# Recurrence relations in $l$ and direction-cosine matrix elements

The direction cosines are the components of the unit vector $\mathbf u=\mathbf r/r$. In polar angles we combine them as

$$u_z=\cos\theta,\qquad u_\pm=u_x\pm iu_y=\sin\theta\,e^{\pm i\phi}.$$

Their matrix elements follow once each product $u_zY_{lm}$ and $u_\pm Y_{lm}$ is expanded in spherical harmonics. At every **Predict**, work out an answer before reading on.

## Premises and conventions

Angular momentum is measured in units of $\hbar$. The numbers $l$ and $m$ are integers with $l\ge0$ and $|m|\le l$. Any term containing a harmonic outside this range is dropped.

**Harmonics.** Let $x=\cos\theta$, and let $P_l^{(m)}$ be the $m$th derivative of the Legendre polynomial $P_l(x)$. For $m\ge0$ define $P_l^m=(1-x^2)^{m/2}P_l^{(m)}$ and, with the Condon–Shortley phase,

$$Y_{lm}=(-1)^mN_{lm}P_l^m(x)\,e^{im\phi},\qquad N_{lm}=\sqrt{\frac{2l+1}{4\pi}\frac{(l-m)!}{(l+m)!}}. \tag{1}$$

Negative $m$ is defined by $Y_{l,-m}=(-1)^mY_{lm}^*$. The harmonics, also written $|lm\rangle$, are orthonormal on the unit sphere and have parity $(-1)^l$. We also use $C_{kq}=\sqrt{4\pi/(2k+1)}\,Y_{kq}$.

**Raising operator.** With these phases, $L_+=e^{i\phi}(\partial_\theta+i\cot\theta\,\partial_\phi)$ acts as

$$L_+Y_{lm}=c(l,m)\,Y_{l,m+1},\qquad c(l,m)=\sqrt{(l-m)(l+m+1)}. \tag{2}$$

**Legendre polynomials.** We take as known Bonnet's recurrence and the derivative relation, with $P_{-1}=0$:

$$(2l+1)\,xP_l=(l+1)P_{l+1}+lP_{l-1}, \tag{3}$$

$$(2l+1)P_l=P_{l+1}'-P_{l-1}'. \tag{4}$$

## Step 1. Carry the recurrence to nonzero $m$

> **Predict.** Can $\cos\theta\,Y_{lm}$ contain a harmonic with a different $m$? Can it contain $Y_{lm}$ itself?

Both answers are no. The factor $\cos\theta$ leaves $e^{im\phi}$ unchanged, so $m$ is kept. It is odd under inversion, so the product has the parity opposite to that of $Y_{lm}$.

To find which values of $l$ occur, differentiate (3) $m$ times, with $1\le m\le l$. The second derivative of $x$ vanishes, so Leibniz's rule leaves two terms on the left:

$$(2l+1)\left[xP_l^{(m)}+mP_l^{(m-1)}\right]=(l+1)P_{l+1}^{(m)}+lP_{l-1}^{(m)}.$$

> **Predict.** One term has a derivative of order $m-1$. Which premise converts it to order $m$?

Equation (4), differentiated $m-1$ times, gives

$$(2l+1)P_l^{(m-1)}=P_{l+1}^{(m)}-P_{l-1}^{(m)}.$$

Substitute this, move the resulting terms to the right, and multiply by $(1-x^2)^{m/2}$:

$$(2l+1)\,xP_l^m=(l-m+1)P_{l+1}^m+(l+m)P_{l-1}^m. \tag{5}$$

At $m=0$ this is (3), so it holds for $0\le m\le l$.

## Step 2. Normalise

Multiply (5) by $(-1)^mN_{lm}e^{im\phi}/(2l+1)$. The left side becomes $\cos\theta\,Y_{lm}$. On the right the phase $(-1)^m$ is common to both harmonics, and by (1) the coefficient of $Y_{l+1,m}$ is

$$\frac{l-m+1}{2l+1}\frac{N_{lm}}{N_{l+1,m}}=\frac{l-m+1}{2l+1}\sqrt{\frac{(2l+1)(l+m+1)}{(2l+3)(l-m+1)}}=\sqrt{\frac{(l+1)^2-m^2}{(2l+1)(2l+3)}}.$$

Call this $a(l+1,m)$, where

$$a(l,m)=\sqrt{\frac{l^2-m^2}{(2l-1)(2l+1)}}. \tag{6}$$

> **Predict.** Multiplication by $\cos\theta$ is a Hermitian operator. What must the coefficient of $Y_{l-1,m}$ be?

The step from $l$ down to $l-1$ must have the complex conjugate of the coefficient for the step from $l-1$ up to $l$. That coefficient is the real number $a(l,m)$. Direct evaluation for $m<l$ agrees:

$$\frac{l+m}{2l+1}\frac{N_{lm}}{N_{l-1,m}}=\frac{l+m}{2l+1}\sqrt{\frac{(2l+1)(l-m)}{(2l-1)(l+m)}}=a(l,m).$$

For $m=l$ the lower term is absent because $P_{l-1}^l=0$, and $a(l,l)=0$ as well. Hence

$$\boxed{\cos\theta\,Y_{lm}=a(l+1,m)\,Y_{l+1,m}+a(l,m)\,Y_{l-1,m}} \tag{7}$$

Taking the complex conjugate and multiplying by $(-1)^m$ replaces $m$ by $-m$ in all three harmonics. Since $a$ is even in $m$, (7) holds for negative $m$ too.

## Step 3. Obtain the transverse components

> **Predict.** We need an operator that raises $m$ by one. What is the commutator $[L_+,\cos\theta]$?

For any smooth function $f$, the product rule gives

$$L_+(\cos\theta\,f)=\cos\theta\,L_+f-\sin\theta\,e^{i\phi}f.$$

Thus $[L_+,\cos\theta]=-u_+$, and

$$u_+Y_{lm}=\cos\theta\,L_+Y_{lm}-L_+(\cos\theta\,Y_{lm}).$$

Apply (2) and (7) in the order shown in each term. The result is $A\,Y_{l+1,m+1}+B\,Y_{l-1,m+1}$, with

$$A=c(l,m)\,a(l+1,m+1)-a(l+1,m)\,c(l+1,m),$$

$$B=c(l,m)\,a(l,m+1)-a(l,m)\,c(l-1,m).$$

Each product has a squared factor under its root. The first, for instance, is

$$c(l,m)\,a(l+1,m+1)=\sqrt{\frac{(l-m)^2(l+m+1)(l+m+2)}{(2l+1)(2l+3)}}.$$

To name the root that remains when this factor is taken out, define

$$b(l,m)=\sqrt{\frac{(l+m)(l+m-1)}{(2l-1)(2l+1)}}. \tag{8}$$

> **Predict.** Take the squared factor out of all four products. Do $A$ and $B$ have the same sign?

The factors are $l-m$, $l-m+1$, $l+m+1$ and $l+m$. None is negative for $|m|\le l$, so they leave the roots unchanged:

$$A=\left[(l-m)-(l-m+1)\right]b(l+1,m+1)=-b(l+1,m+1),$$

$$B=\left[(l+m+1)-(l+m)\right]b(l,-m)=b(l,-m).$$

The signs are opposite. For $m=l$ and $m=l-1$ the harmonic $Y_{l-1,m+1}$ is absent, and $b(l,-m)$ vanishes there. Therefore

$$\boxed{u_+Y_{lm}=-b(l+1,m+1)\,Y_{l+1,m+1}+b(l,-m)\,Y_{l-1,m+1}} \tag{9}$$

For $u_-=u_+^*$, write (9) with $-m$ in place of $m$ and take the complex conjugate. The harmonic on the left supplies a factor $(-1)^m$, and those on the right supply $(-1)^{m-1}$. Both signs therefore reverse:

$$\boxed{u_-Y_{lm}=b(l+1,1-m)\,Y_{l+1,m-1}-b(l,m)\,Y_{l-1,m-1}} \tag{10}$$

## Step 4. Read off the matrix elements

By orthonormality, the coefficients in (7), (9) and (10) are the matrix elements from $|lm\rangle$ to $|l'm'\rangle$:

| Operator | $m'$ | $l'=l+1$ | $l'=l-1$ |
|---|---|---|---|
| $u_z$ | $m$ | $a(l+1,m)$ | $a(l,m)$ |
| $u_+$ | $m+1$ | $-b(l+1,m+1)$ | $b(l,-m)$ |
| $u_-$ | $m-1$ | $b(l+1,1-m)$ | $-b(l,m)$ |

All other elements vanish, which proves the selection rules $\Delta l=\pm1$ and $\Delta m=0,\pm1$. The Cartesian elements follow from $u_x=(u_++u_-)/2$ and $u_y=(u_+-u_-)/(2i)$.

By (1), the spherical components of $\mathbf u$ are $C_{10}=u_z$ and $C_{1,\pm1}=\mp u_\pm/\sqrt2$. Define the weight of an upward step as $w_q(l,m)=|\langle l+1,m+q|C_{1q}|lm\rangle|^2$. The table gives

$$w_0=\frac{(l+1)^2-m^2}{(2l+1)(2l+3)},\qquad w_{\pm1}=\frac{(l\pm m+1)(l\pm m+2)}{2(2l+1)(2l+3)}. \tag{11}$$

> **Predict.** Does the sum of the three weights depend on $m$?

It does not. In $w_{+1}+w_{-1}$ the terms linear in $m$ cancel, leaving $(l+1)(l+2)+m^2$ over the denominator of $w_0$. Adding $w_0$ removes $m^2$:

$$\sum_qw_q=\frac{(l+1)^2+(l+1)(l+2)}{(2l+1)(2l+3)}=\frac{l+1}{2l+1}. \tag{12}$$

The plot below shows the weights (11) and their sum (12) for the state with $m=l$, drawn as continuous curves although only integer $l$ occurs. At $l=0$ each of the three components has the weight $1/3$. As $l$ grows, $w_0=1/(2l+3)$ and $w_{-1}=1/[(2l+1)(2l+3)]$ fall towards zero, so the step with $q=+1$ takes nearly all the weight: $w_{+1}$ approaches $1/2$ from below and the sum approaches it from above.

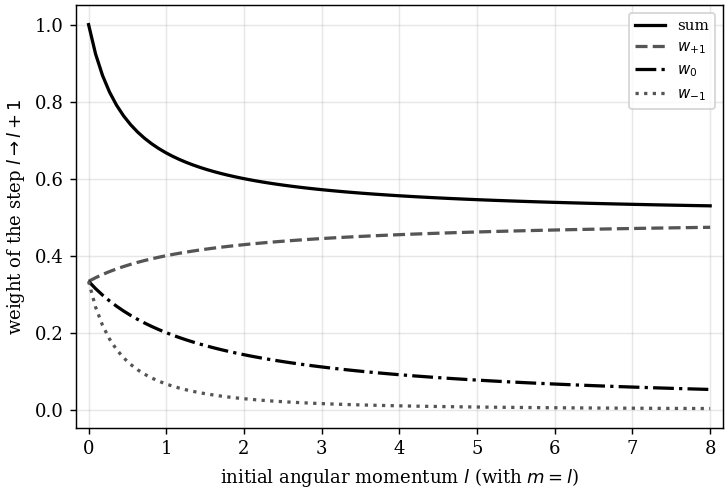

## Step 5. The diagonal element of $C_{20}$

From (1), $C_{20}=(3\cos^2\theta-1)/2$, so we need $\langle lm|\cos^2\theta|lm\rangle$.

> **Predict.** Can you find it with a single use of (7)?

It is the squared norm of $\cos\theta\,Y_{lm}$. The two terms of (7) are orthogonal, so their squared coefficients add:

$$a(l+1,m)^2+a(l,m)^2=\frac{[(l+1)^2-m^2](2l-1)+(l^2-m^2)(2l+3)}{(2l-1)(2l+1)(2l+3)}.$$

The numerator expands and factorises as

$$4l^3+6l^2-1-2m^2(2l+1)=(2l+1)(2l^2+2l-1-2m^2).$$

Cancelling $2l+1$ gives

$$\langle lm|\cos^2\theta|lm\rangle=\frac{2l(l+1)-1-2m^2}{(2l-1)(2l+3)}.$$

Multiply by 3 and subtract 1, using $(2l-1)(2l+3)=4l(l+1)-3$. The numerator becomes $2l(l+1)-6m^2$, and halving it yields

$$\boxed{\langle lm|C_{20}|lm\rangle=\frac{l(l+1)-3m^2}{(2l-1)(2l+3)}} \tag{13}$$

Because $\sum_mm^2=l(l+1)(2l+1)/3$, these elements sum to zero over the $2l+1$ values of $m$. Equations (7), (9), (10) and (13) hold for integer $l\ge0$ and $|m|\le l$, with the phases of (1).

## Illustration: hydrogen $2p\to3d$ line strengths by $m$

Take the nonrelativistic hydrogen atom with a fixed point nucleus, no spin and no static external field. Its states are $R_{nl}(r)Y_{lm}$. With $a_0$ the Bohr radius and $\rho=r/a_0$, the normalised radial functions are

$$R_{21}=\frac{a_0^{-3/2}}{2\sqrt6}\,\rho\,e^{-\rho/2},\qquad R_{32}=\frac{4a_0^{-3/2}}{81\sqrt{30}}\,\rho^2e^{-\rho/3}.$$

The electric dipole operator has spherical components $d_q=-e\,rC_{1q}$, where $e$ is the elementary charge. Define the strength of the component $m\to m+q$ as the squared matrix element of $d_q$. It separates into radial and angular factors:

$$S_q(m)=|\langle3d,m+q|d_q|2p,m\rangle|^2=e^2\mathcal R^2\,w_q(1,m).$$

The radial integral follows from $\int_0^\infty\rho^ke^{-s\rho}d\rho=k!/s^{k+1}$ with $k=6$ and $s=5/6$:

$$\mathcal R=\int_0^\infty R_{32}R_{21}\,r^3dr=\frac{1}{2\sqrt6}\,\frac{4}{81\sqrt{30}}\;6!\left(\frac65\right)^7a_0.$$

This gives $\mathcal R$ = 4.748 $a_0$ and $\mathcal R^2$ = 22.54 $a_0^2$.

> **Predict.** Starting from $m=1$, which of the final states $m'=2,1,0$ has the largest strength, and what are the ratios?

Put $l=m=1$ in (11). The weights for $q=+1,0,-1$ are $6/15$, $3/15$ and $1/15$, so $m'=2$ leads in the ratios $6:3:1$. For $m=0$ the weights are $3/15$, $4/15$ and $3/15$. The case $m=-1$ follows from $w_q(l,-m)=w_{-q}(l,m)$. In units of $e^2a_0^2$ the strengths are:

| Initial $m$ | $m'=m-1$ | $m'=m$ | $m'=m+1$ | Sum |
|---|---|---|---|---|
| $+1$ | 1.50 | 4.51 | 9.02 | 15.03 |
| $0$ | 4.51 | 6.01 | 4.51 | 15.03 |
| $-1$ | 9.02 | 4.51 | 1.50 | 15.03 |

Each row sums to $\tfrac23e^2\mathcal R^2$, as (12) requires. The nine components together have the strength $2e^2\mathcal R^2$ = 45.09 $e^2a_0^2$.

> **Predict.** Both $w_0$ and $\langle C_{20}\rangle$ are linear in $m^2$. How is the middle column of strengths related to (13)?

For $l=1$, (13) gives $\langle C_{20}\rangle=(2-3m^2)/5$, while (11) gives $w_0=(4-m^2)/15$. Eliminating $m^2$,

$$S_0(m)=\frac{e^2\mathcal R^2}{9}\left[2+\langle1m|C_{20}|1m\rangle\right].$$

The values $\langle C_{20}\rangle=2/5$ for $m=0$ and $-1/5$ for $m=\pm1$ reproduce the ratio $4:3$ in that column. When the three $2p$ states are equally populated, $\langle C_{20}\rangle$ averages to zero, and the mean strength of the $z$ component is $\tfrac29e^2\mathcal R^2$ = 5.01 $e^2a_0^2$, one third of the row sum.